Pocket size for one more hole: the response to five process changes

The question

A PS-b-PDMS diblock copolymer forms upright cylinders in a circular oxide pocket, and each cylinder counts as one hole of the layout. Without confinement the cylinders form a hexagonal lattice with a centre-to-centre spacing L₀ = 18 nm. As the pocket is widened, the count steps from n to n + 1 at a threshold area Aₙ. In which direction, and how far, does this threshold move under each of these changes, made one at a time?

(a) The chains are made 10% longer at the same composition.
(b) The anneal temperature T rises from 450 K to 500 K.
(c) An inert liner of thickness t = 1 nm is put on the side wall.
(d) The pocket is made deeper, or the surface energy of its side wall is changed.
(e) The state with n + 1 cylinders pays an extra energy for cells that fit the outline badly. It is assumed to be 1.0% of the stretching and interface energy of an unconfined chain.

The model

We treat the polymer as an incompressible melt of Gaussian chains with sharp interfaces between the blocks. Each chain has N segments of volume v and length b, and the cylinder block takes the volume fraction φ. The melt fills the pocket area A to a uniform height h. It is divided into n equal cells of area s = A/n, each holding one straight circular cylinder.

The energy of a cell depends on its area and not on its shape, and the walls contribute nothing; changes (d) and (e) relax these two premises. The pocket takes the count with the lowest free energy at the anneal temperature. All results below belong to this model.

A Gaussian chain stretched over a distance ℓ stores an energy proportional to Tℓ²/(Nb²). With ℓ proportional to √s, this is Ks/N, where K is proportional to T/b² at fixed φ.

The cylinder has radius r = √(φs/π). With interfacial tension γ, its surface costs 2πrhγ, shared among the sh/(Nv) chains of the cell. The free energy per chain is therefore

F = Ks/N + 2γNv√(πφ/s).   (1)

Setting dF/ds = 0 gives the natural cell area and the energy there:

s₀ = [γN²v√(πφ)/K]^(2/3),   F₀ = 3Ks₀/N.   (2)

With x = √(s/s₀), equation (1) becomes

F = (F₀/3)(x² + 2/x),   (3)

which has a single minimum, at x = 1. We identify s₀ with the cell of the unconfined lattice, so s₀ = (√3/2)L₀² = 281 nm².

The threshold

At a given area and height, the states with n and n + 1 cylinders contain the same number of chains, so we can compare energies per chain. Write a = A/s₀, so that x = √(a/n) in the state with n cylinders. Equation (3) gives

Δ = (Fₙ − Fₙ₊₁)/F₀ = (1/3)[a/(n(n + 1)) − 2(√(n + 1) − √n)/√a].   (4)

The first term is the stretching saved by adding a cylinder, and the second is the cost of the added interface. Δ rises steadily with a, and the extra hole appears where it passes through zero:

aₙ = Aₙ/s₀ = [2n(n + 1)(√(n + 1) − √n)]^(2/3).   (5)

At a = n the state with n cylinders sits at its minimum, so Δ is negative. At a = n + 1 the other state does, so Δ is positive. Hence n < aₙ < n + 1. The thresholds are thus in order, and n cylinders are the best choice between Aₙ₋₁ and Aₙ. The threshold diameter is Dₙ = √(4Aₙ/π).

Step 1 → 2: a₁ = 1.40, A₁ = 393 nm², D₁ = 22.4 nm
Step 2 → 3: a₂ = 2.44, A₂ = 685 nm², D₂ = 29.5 nm
Step 3 → 4: a₃ = 3.46, A₃ = 970 nm², D₃ = 35.1 nm
Step 4 → 5: a₄ = 4.47, A₄ = 1254 nm², D₄ = 40.0 nm

Prediction by reasoning

The number aₙ contains no material parameter. A change can therefore act by rescaling s₀, by altering the area open to the polymer, or by adding an energy that differs between the two states.

(a) Longer chains are softer springs, and at a given cell area fewer of them share the interface. Both effects favour larger cells, so the extra hole needs a larger pocket. Equation (2) gives Aₙ ∝ N^(4/3). To first order every threshold area rises by 4/3 of the relative change in N, or 13.3%.

(b) Assume that the Flory–Huggins parameter χ varies as 1/T, that b and v stay constant, and that the tension has the Helfand–Tagami form γ ∝ T√χ for a sharp interface between long chains. Since K ∝ T, the ratio γ/K varies as T^(−1/2). Heating makes interface cheaper relative to stretching, so the extra hole comes earlier. Equation (2) gives Aₙ ∝ T^(−1/3), a first-order fall of 3.7%.

(c) The liner leaves s₀ unchanged but takes 2t from the diameter open to the polymer. The oxide opening at the threshold must grow by 2t for every n. Its area rises by the fraction 4t/Dₙ to first order: 17.9% for the step 1 → 2 and 11.4% for the step 3 → 4.

(d) The height has cancelled from equation (1), so depth has no effect. Now let the same block wet the side wall in both states, with surface energy w. For a perimeter P this adds wPNv/A per chain. The term does not contain n and drops out of equation (4), so the shift is zero.

(e) A penalty εF₀ per chain on the state with n + 1 cylinders delays the step until Δ = ε, provided the state with n + 2 cylinders still lies higher at that area. With the assumed ε this proviso is met for the steps 1 → 2 and 3 → 4. Put y = a/aₙ and use equation (5) in equation (4). The condition becomes

y − 1/√y = 3n(n + 1)ε/aₙ.   (6)

The left side vanishes at y = 1 and has slope 3/2 there, so to first order

y − 1 = 2n(n + 1)ε/aₙ.   (7)

Because n < aₙ < n + 1, this shift lies between 2nε and 2(n + 1)ε, so among the steps that meet the proviso it grows with the hole count. It is 2.9% for the step 1 → 2 and 6.9% for the step 3 → 4.

Calculation

With primes marking the changed values, the ratio of new to old threshold area is (N′/N)^(4/3) for (a), (T′/T)^(−1/3) for (b), (1 + 2t/Dₙ)² for (c), 1 for (d), and the root y of equation (6) for (e). Each line gives the change in area and the new threshold diameter of the oxide opening.

Step 1 → 2, starting from 22.4 nm:
(a) +13.6%, 23.8 nm
(b) −3.5%, 22.0 nm
(c) +18.7%, 24.4 nm
(d) no change, 22.4 nm
(e) +2.9%, 22.7 nm

Step 3 → 4, starting from 35.1 nm:
(a) +13.6%, 37.5 nm
(b) −3.5%, 34.5 nm
(c) +11.7%, 37.1 nm
(d) no change, 35.1 nm
(e) +7.1%, 36.4 nm

Every sign agrees with the reasoning, and each nonzero first-order estimate lies within a tenth of the calculated shift.

What happens in a fixed pocket

Take two openings with diameters of 23 nm and 36 nm. They lie just above D₁ and D₃, so they start with two and four holes. The longer chains remove one hole from each, and so does the liner. The hotter anneal lowers the thresholds too little to add a hole to either, and change (d) leaves both counts as they are. The shape penalty, applied to the starting state of each pocket, leaves the small pocket with two holes but takes the large one from four to three.

The longer chains, the liner and the shape penalty each push the threshold past the 36 nm of the large pocket, while the hotter anneal moves it down from 35.1 to 34.5 nm. The curves show the energy difference Δ for the step 3 → 4 against the diameter of the oxide opening, with the changes made one at a time and each curve scaled by its own F₀. Four holes are favoured over three where a curve lies above zero.

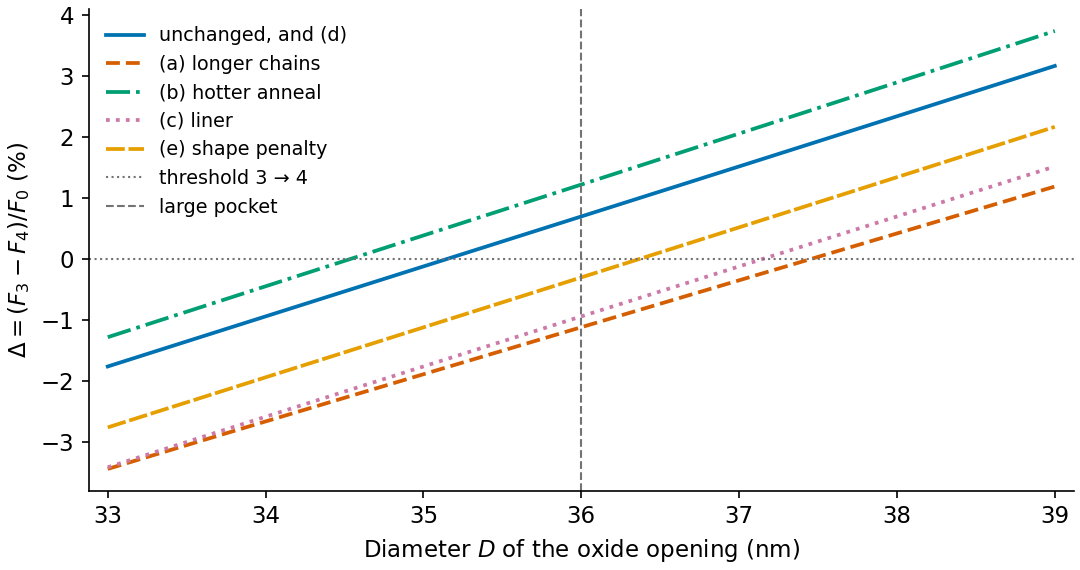

Since Dₙ ∝ N^(2/3), an opening of diameter D just above Dₙ loses a hole once the chain length has grown by the fraction (D/Dₙ)^(3/2) − 1. This margin is 4.3% for the small pocket and 3.7% for the large one.